\section{Electron wind, hole wind and the sign of the driving force}

Let a uniform field $E>0$ point along $+x$ in a metal with one electron pocket and one hole pocket. The elementary charge is $e>0$, and the force on a migrating ion is written
\begin{equation}
F=Z^{*}eE ,\qquad Z^{*}=Z_d+Z_w .
\label{eq:convention}
\end{equation}
Positive $Z^{*}$ means a force along the field. The direct valence $Z_d$ contains the force of the field on the ion, including any response of filled bands. The wind valence $Z_w$ contains the momentum delivered by drifting pocket carriers. The pockets have carrier densities $n_e,n_h$, mean free paths $L_e,L_h$, and cross sections $S_e,S_h$ for momentum transfer to the ion.

The setting is a tungsten line treated as a model compensated metal, $n_e=n_h=n$. All its parameters are assumed: $n=20\ \mathrm{nm^{-3}}$, $L_e=20$ nm, $L_h=15$ nm, $S_e=0.05\ \mathrm{nm^2}$ and $Z_d=2$. Two model ions, A and B, differ in their assumed hole cross sections, $S_h=0.12\ \mathrm{nm^2}$ for A and $S_h=0.03\ \mathrm{nm^2}$ for B. The results belong to this model.

\subsection{A wrong attempt}

\textbf{The following argument is wrong.} Electrons drift against the field and holes drift along it, so their winds have opposite signs:
\begin{equation}
Z_w=-n_eL_eS_e+n_hL_hS_h .
\label{eq:start}
\end{equation}
Each wind is proportional to the density of its carriers. Collecting the densities gives
\begin{equation}
Z_w=(n_h-n_e)LS .
\label{eq:faulty}
\end{equation}
Compensation means $n_e=n_h$, and therefore
\begin{equation}
Z_w=0,\qquad Z^{*}=Z_d=2
\qquad\text{(wrong)} .
\label{eq:wrong}
\end{equation}
According to this argument, both model ions feel the direct force alone.

\subsection{The symptom}

Keep the densities equal and let $S_h\to0$. The holes then deliver no net momentum to the ion, while the electrons still strike it. The wind must reduce to that of the electrons,
\begin{equation}
Z_w\to-nL_eS_e=-20 ,
\end{equation}
whereas \eqref{eq:wrong} still gives zero. Equal densities cannot cancel a wind to which one pocket contributes nothing.

\subsection{The faulty line}

The fault is \eqref{eq:faulty}. It replaces the two products $L_eS_e$ and $L_hS_h$ by one common factor $LS$. Compensation states that the pocket charges $-en_e$ and $+en_h$ add to zero. It does not equate the mean free paths or the cross sections. Equation \eqref{eq:start} itself is correct, as the following derivation shows.

\subsection{The mended derivation}

Take spherical, parabolic, degenerate pockets, a relaxation time $\tau$ in each, and elastic scattering within each pocket by an ion held at rest. There is no scattering between the pockets. A carrier has charge $q$, with $q=-e$ for electrons and $q=+e$ for holes. Its momentum $p$ is the crystal momentum measured from the centre of its pocket.

\paragraph{Drift.} To first order in $E$, the steady Boltzmann equation $qE\,\partial f/\partial p_x=-(f-f_0)/\tau$ gives
\begin{equation}
f=f_0-qE\tau\frac{\partial f_0}{\partial p_x}
 =f_0+qE\tau\cos\theta\,\delta(p-p_F),
\label{eq:shift}
\end{equation}
where $f_0=\Theta(p_F-p)$ and $p_x=p\cos\theta$. The mean momentum per carrier is $qE\tau$. With effective mass $m>0$, the pocket carries the current density $nq^2\tau E/m$. Both pocket currents therefore point along $E$, and positive $Z^{*}$ also means a force along the current.

\paragraph{Momentum transfer.} The carrier Hamiltonian is $p^2/2m+U(\mathbf r-\mathbf R)$, with the ion at $\mathbf R$. The force on the ion is $-\partial U/\partial\mathbf R=+\nabla_{\mathbf r}U$, which is the negative of the force that $U$ exerts on the carrier. The ion thus gains the crystal momentum that carriers lose in scattering from it. For scattering through an angle $\chi$, averaging over the azimuth leaves $p_x\cos\chi$ of the initial $p_x$. One carrier state of speed $v$ therefore delivers momentum at a rate per unit carrier density
\begin{equation}
v\,p_x\int(1-\cos\chi)\,d\sigma=v\,S\,p_x ,
\end{equation}
which defines $S$.

\paragraph{Sum over the pocket.} The part $f_0$ is even in $p_x$ and gives zero. With two spin states, the remainder gives
\begin{equation}
\begin{aligned}
F_q&=\frac{2}{(2\pi\hbar)^3}\,qE\tau v_FS\,p_F^3
\int_0^\pi 2\pi\cos^2\theta\,\sin\theta\,d\theta\\
&=qE\,(v_F\tau)\,S\,\frac{p_F^3}{3\pi^2\hbar^3}
=qE\,nLS ,
\end{aligned}
\label{eq:onepocket}
\end{equation}
because $L=v_F\tau$ and $n=p_F^3/(3\pi^2\hbar^3)$.

\paragraph{Sign of the hole wind.} The same pocket can be described by its electrons. Their charge is $-e$, and their states are empty inside the Fermi sphere and filled outside it, so $f_0=\Theta(p-p_F)$. The derivative $\partial f_0/\partial p_x=+\cos\theta\,\delta(p-p_F)$ has the opposite sign to that of an electron pocket. The change in occupation is then $+eE\tau\cos\theta\,\delta(p-p_F)$, and the force is again $+eE\,n_hL_hS_h$.

\paragraph{Result.} Adding the two pockets to the direct force gives
\begin{equation}
\boxed{Z^{*}=Z_d-n_eL_eS_e+n_hL_hS_h}
\label{eq:result}
\end{equation}
The wind vanishes when $n_eL_eS_e=n_hL_hS_h$. It pushes along the current when $n_hL_hS_h>n_eL_eS_e$, so the products decide its direction. In the compensated metal,
\begin{equation}
Z_w=n\,(L_hS_h-L_eS_e),
\label{eq:comp}
\end{equation}
which is zero for $n>0$ if and only if $L_hS_h=L_eS_e$.

The reversal of the wind differs from the reversal of the total force. At fixed $n$, $L_e$, $L_h$ and $S_e$, these occur at
\begin{equation}
S_h^{(w)}=\frac{L_eS_e}{L_h},\qquad
S_h^{(0)}=\frac{nL_eS_e-Z_d}{nL_h},
\end{equation}
respectively. The model values are $S_h^{(w)}=0.0667\ \mathrm{nm^2}$ and $S_h^{(0)}=0.0600\ \mathrm{nm^2}$. Between them the wind opposes the current, but the positive direct force outweighs it.

\subsection{The size of the error}

The wrong attempt discards the whole of \eqref{eq:comp}. Its error in the effective valence is
\begin{equation}
Z^{*}_{\mathrm{wrong}}-Z^{*}=-Z_w=n\,(L_eS_e-L_hS_h).
\end{equation}
For the two model ions this gives:

\begin{center}
\begin{tabular}{lcccc}
\hline
Ion & $Z_w$ & $Z^{*}$ & $Z^{*}_{\mathrm{wrong}}$ & Error in $Z^{*}$\\
\hline
A & $16$ & $18$ & $2$ & $-16$\\
B & $-11$ & $-9$ & $2$ & $11$\\
\hline
\end{tabular}
\end{center}

In a field of $5$ V/cm, the force on ion A is $90$ eV/cm, while the attempt gives $10$ eV/cm. The direction is right, but the true model force is larger by a factor of $9$. For ion B the force is $-45$ eV/cm, against the current, and the attempt predicts a force along it. Both ions sit in the same compensated metal: their different hole cross sections reverse the wind while $n_e=n_h$ remains unchanged.

The effective valence rises linearly with the hole cross section and meets the constant value of the wrong attempt only at $S_h^{(w)}$, where the wind vanishes. The total force reverses at the slightly smaller $S_h^{(0)}$, and ions B and A lie on opposite sides of both crossings. Plotted are $Z^{*}$ and $Z_w$ against $S_h$, with $n=20\ \mathrm{nm^{-3}}$, $L_e=20$ nm, $L_h=15$ nm, $S_e=0.05\ \mathrm{nm^2}$ and $Z_d=2$ held fixed.

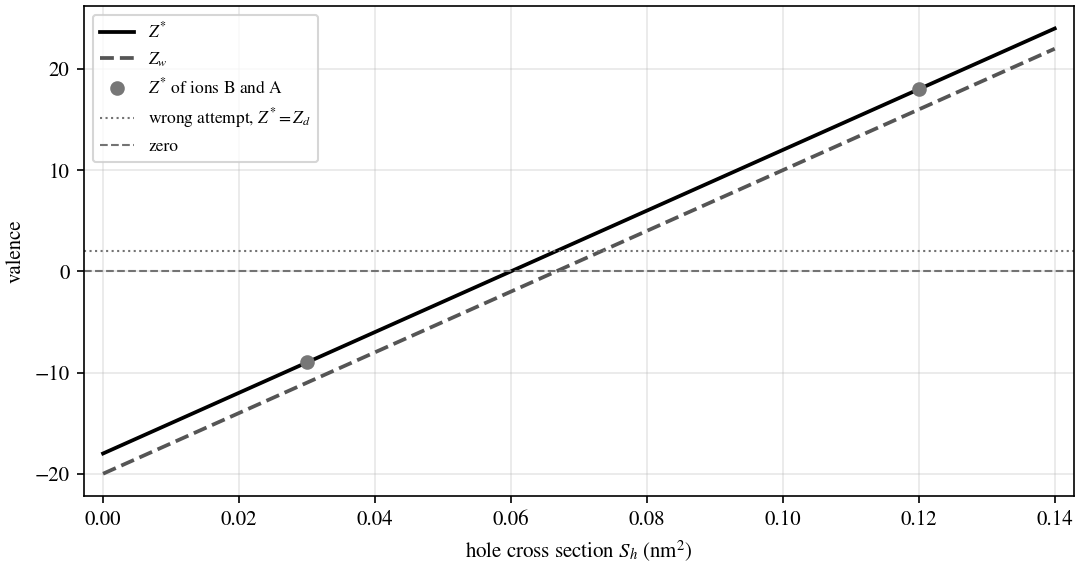

